# Dark-field signal of a Gaussian phase defect on a mask blank

## Model and statement

A mask blank in vacuum has the surface height $z(r)=h\,e^{-r^2/w^2}$, counted toward the incoming light, so that $h>0$ is a bump and $h<0$ a pit. The premises are:

1. A uniform scalar plane wave of wavelength $\lambda$, wavenumber $k=2\pi/\lambda$, amplitude $E_0$ and time factor $e^{-i\omega t}$ arrives at normal incidence.
2. The front surface is the sole reflector and acts as a thin phase screen. It has a uniform amplitude reflection coefficient $\rho$, with $R=|\rho|^2$, and a height $z$ shortens the round trip by $2z$. The reflected field in the plane $z=0$ is thus $\rho E_0e^{i\varphi}$, where $\varphi=\varphi_0e^{-r^2/w^2}$ and $\varphi_0=-4\pi h/\lambda$.
3. Propagation is paraxial. A plane wave of transverse wavenumber $q$ leaves at the numerical aperture $N=q/k$ and carries a power proportional to its squared amplitude, with no obliquity factor.
4. The defect is shallow: $|\varphi_0|\ll1$.

**Signal.** Define the effective area $\sigma$ as the collected power divided by the incident irradiance. For an annulus $0<N_a<N<N_b$, to leading order in $\varphi_0$,

$$\sigma=R\left(\frac{4\pi h}{\lambda}\right)^2\frac{\pi w^2}{2}\left[e^{-aN_a^2}-e^{-aN_b^2}\right],\qquad a=2\left(\frac{\pi w}{\lambda}\right)^2.\tag{1}$$

**Inversion.** Let channel 1 collect from $N_0$ to $N_1$ and channel 2 from $N_1$ to $N_2$, with equal pupil areas: $N_1^2-N_0^2=N_2^2-N_1^2=\Delta$. Put $\gamma=N_0^2/\Delta$ and $x=\ln(\sigma_1/\sigma_2)$. Readings $\sigma_1>\sigma_2>0$ determine one radius and one magnitude of the height:

$$w=\frac{\lambda}{\pi}\sqrt{\frac{x}{2\Delta}},\qquad |h|=\sqrt{\frac{\sigma_1\Delta\,e^{\gamma x}}{4\pi R\,x\,(1-e^{-x})}}.\tag{2}$$

The sign of $h$ is left undetermined at every order in $\varphi_0$.

**Errors.** Let the values inserted in (2) carry small relative errors: $\varepsilon_1$ and $\varepsilon_2$ in the separate readings, $\varepsilon_c$ in a calibration factor common to both, $\varepsilon_R$ in the reflectance, and $\varepsilon_N$ in a scale factor common to the three apertures. To first order,

$$\begin{aligned}\frac{\delta w}{w}&=\frac{\varepsilon_1-\varepsilon_2}{2x}-\varepsilon_N,\\ \frac{\delta|h|}{|h|}&=\frac{(1+g)\,\varepsilon_1-g\,\varepsilon_2+\varepsilon_c-\varepsilon_R}{2}+\varepsilon_N,\end{aligned}\tag{3}$$

where

$$g=\gamma-\frac1x-\frac1{e^x-1}.$$

## Data and inferred defect

A defect known to be a pit in a fused-silica blank is inspected at $\lambda$ = 266 nm. The blank is modelled as a transparent half-space with an assumed refractive index $n$ = 1.5. The Fresnel formula $R=[(n-1)/(n+1)]^2$ gives $R$ = 0.040, to which an assumed relative standard uncertainty $u_R$ = 3% is assigned. The depth and volume found below are therefore those of the model.

The following readings were made up for this exercise and rounded as data are.

| Channel | Inner aperture | Outer aperture | Effective area (nm²) |
|---|---|---|---|
| 1 | 0.04 | 0.20 | 47.5 |
| 2 | 0.20 | 0.28 | 12.8 |

The relative standard uncertainties are $u$ = 2% for each reading, $u_c$ = 5% for the calibration and $u_N$ = 1% for the aperture scale. All five errors are independent and have zero mean. Sought are the radius, the depth and the volume $V=2\pi\int_0^\infty|z|\,r\,dr=\pi w^2|h|$.

The apertures give $\Delta$ = 0.0384 and $\gamma$ = 0.0417. The readings give $x$ = 1.311, and hence $g$ = −1.090. Equation (2) supplies the values in the next table, and equations (6) and (7), derived below from (3), supply their uncertainties.

| Quantity | Inferred value | Relative standard uncertainty |
|---|---|---|
| Radius $w$ | (350 ± 5) nm | 1.5% |
| Depth $\lvert h\rvert$ | (2.00 ± 0.07) nm | 3.3% |
| Volume $V$ | 7.7 × 10⁵ nm³ | 3.4% |

The inferred peak phase is $\varphi_0$ = 0.0945 rad. The last section computes the effect of the next order in $\varphi_0$ on these values.

## Proof of the signal formula

Write $e^{i\varphi}=1+(e^{i\varphi}-1)$. The constant term is the specular wave at $q=0$, which the annulus excludes. The remainder is a series of Gaussians,

$$e^{i\varphi}-1=\sum_{m\ge1}\frac{(i\varphi_0)^m}{m!}\,e^{-mr^2/w^2}.$$

The series converges absolutely and is integrable term by term, so its two-dimensional Fourier transform is

$$U(q)=\int(e^{i\varphi}-1)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r=\pi w^2\sum_{m\ge1}\frac{(i\varphi_0)^m}{m!\,m}\,e^{-q^2w^2/4m}.$$

By Parseval's theorem and premise 3, an element $d^2q$ receives the effective area $R|U|^2d^2q/(2\pi)^2$. For the annulus,

$$\sigma=\frac{R}{2\pi}\int_{kN_a}^{kN_b}|U(q)|^2\,q\,dq.$$

In $|U|^2$ the product of terms $m$ and $l$ contains $e^{-\beta q^2}$ with $\beta=w^2(m+l)/4ml$, and $q\,e^{-\beta q^2}$ has the antiderivative $-e^{-\beta q^2}/2\beta$. Pairing $(m,l)$ with $(l,m)$ replaces the factor $i^{m-l}$ by its real part. With $a=k^2w^2/2$ and the abbreviation $B(s)=e^{-saN_a^2}-e^{-saN_b^2}$,

$$\sigma=R\,\pi w^2\sum_{m,l\ge1}\frac{\cos[(m-l)\pi/2]\;\varphi_0^{\,m+l}}{m!\,l!\,(m+l)}\,B\!\left(\frac{m+l}{2ml}\right).\tag{4}$$

The term $m=l=1$ is $R\varphi_0^2(\pi w^2/2)B(1)$, which is (1). The cosine vanishes whenever $m+l$ is odd, so (4) is even in $\varphi_0$. A pit and a bump of equal $w$ and $|h|$ thus give the same signal in every annulus.

## Proof of the inversion

For annuli of equal area the brackets in (1) are $e^{-aN_0^2}(1-e^{-a\Delta})$ and $e^{-aN_1^2}(1-e^{-a\Delta})$. Their ratio is $e^{a\Delta}$, so $x=a\Delta$. This increases monotonically from zero to infinity with $w$, and solving for $w$ gives the first part of (2).

Substituting $\pi w^2/2=\lambda^2x/4\pi\Delta$ and $aN_0^2=\gamma x$ into (1) gives

$$\sigma_1=\frac{4\pi Rh^2}{\Delta}\,x\,e^{-\gamma x}\,(1-e^{-x}).\tag{5}$$

The wavelength has cancelled, and solving for $|h|$ gives the second part of (2).

## Propagation of errors

The calibration factor cancels from the ratio of the readings, so $\delta x=\varepsilon_1-\varepsilon_2$, while $\delta\ln\sigma_1=\varepsilon_1+\varepsilon_c$. A common scaling of the apertures leaves $\gamma$ unchanged and gives $\delta\ln\Delta=2\varepsilon_N$. The logarithmic differentials of (2) are

$$2\,\delta\ln w=\frac{\delta x}{x}-\delta\ln\Delta,$$

$$2\,\delta\ln|h|=\delta\ln\sigma_1+\delta\ln\Delta-\delta\ln R+\left(\gamma-\frac1x-\frac1{e^x-1}\right)\delta x.$$

Inserting the errors yields (3). For independent errors the variances add. The relative uncertainties $u_w$ and $u_h$, and the covariance $C$ of the two relative errors, are therefore

$$\begin{aligned}u_w^2&=\frac{u^2}{2x^2}+u_N^2,\\ u_h^2&=\frac{[(1+g)^2+g^2]\,u^2+u_c^2+u_R^2}{4}+u_N^2,\\ C&=\frac{(1+2g)\,u^2}{4x}-u_N^2.\end{aligned}\tag{6}$$

Since $\delta\ln V=2\,\delta\ln w+\delta\ln|h|$,

$$u_V^2=4u_w^2+u_h^2+4C.\tag{7}$$

For the given data the correlation coefficient $C/(u_wu_h)$ is −0.39. Its negative sign lowers the uncertainty of the volume from the 4.4% of uncorrelated errors to 3.4%. Calibration and reflectance do not enter the radius, but they supply 79% of the variance of the depth. With noise-free readings, $u=0$, the depth would still be uncertain by 3.1%.

For a narrow defect, $x\ll1$, expansion gives $g=-2/x+\gamma+1/2+O(x)$. The coefficients of $\varepsilon_1$ and $\varepsilon_2$ in both lines of (3) then grow as $1/x$, and the linearisation requires $u\ll x$. In the volume these terms cancel, and the two coefficients tend to $3/4+\gamma/2$ and $-1/4-\gamma/2$. Correspondingly, (5) tends to $\sigma_1=16\pi^3R\,\Delta\,V^2/\lambda^4$. The volume thus remains well conditioned as the separation of depth from radius is lost.

The relative standard uncertainties (6) and (7) of the radius, depth and volume are plotted against $x$, with $\gamma$ = 0.0417, $u$ = 2%, $u_c$ = 5%, $u_R$ = 3% and $u_N$ = 1% held fixed. Toward narrow defects $u_w$ and $u_h$ rise as $1/x$, whereas $u_V$ stays nearly flat and tends to 3.5%. The given readings, marked at $x$ = 1.311, lie where $u_h$ is already close to its noise-free value of 3.1%.

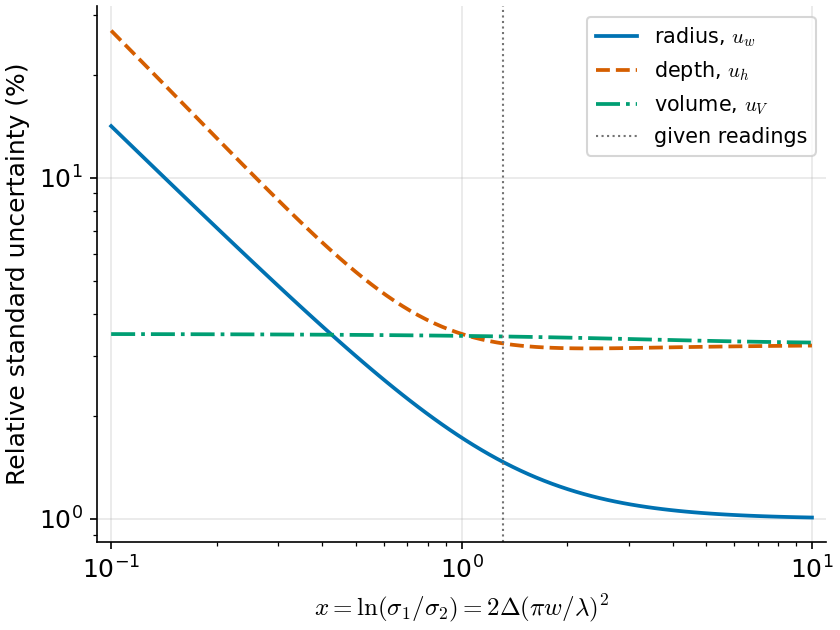

## Bias from the next order in the phase

The terms $(2,2)$, $(1,3)$ and $(3,1)$ of (4) multiply the signal (1) by $1+\kappa$, where

$$\kappa=\varphi_0^2\,\frac{B(1/2)/8-B(2/3)/6}{B(1)}.$$

At the inferred parameters, $\kappa_1$ = −0.045% in channel 1 and $\kappa_2$ = −0.042% in channel 2. Because (2) inverts the leading term, these corrections act in (3) as reading errors $\varepsilon_1=\kappa_1$ and $\varepsilon_2=\kappa_2$. They shift the inferred radius by −0.0014% and the inferred depth by −0.021%. Each shift is smaller in magnitude than one hundredth of the corresponding standard uncertainty.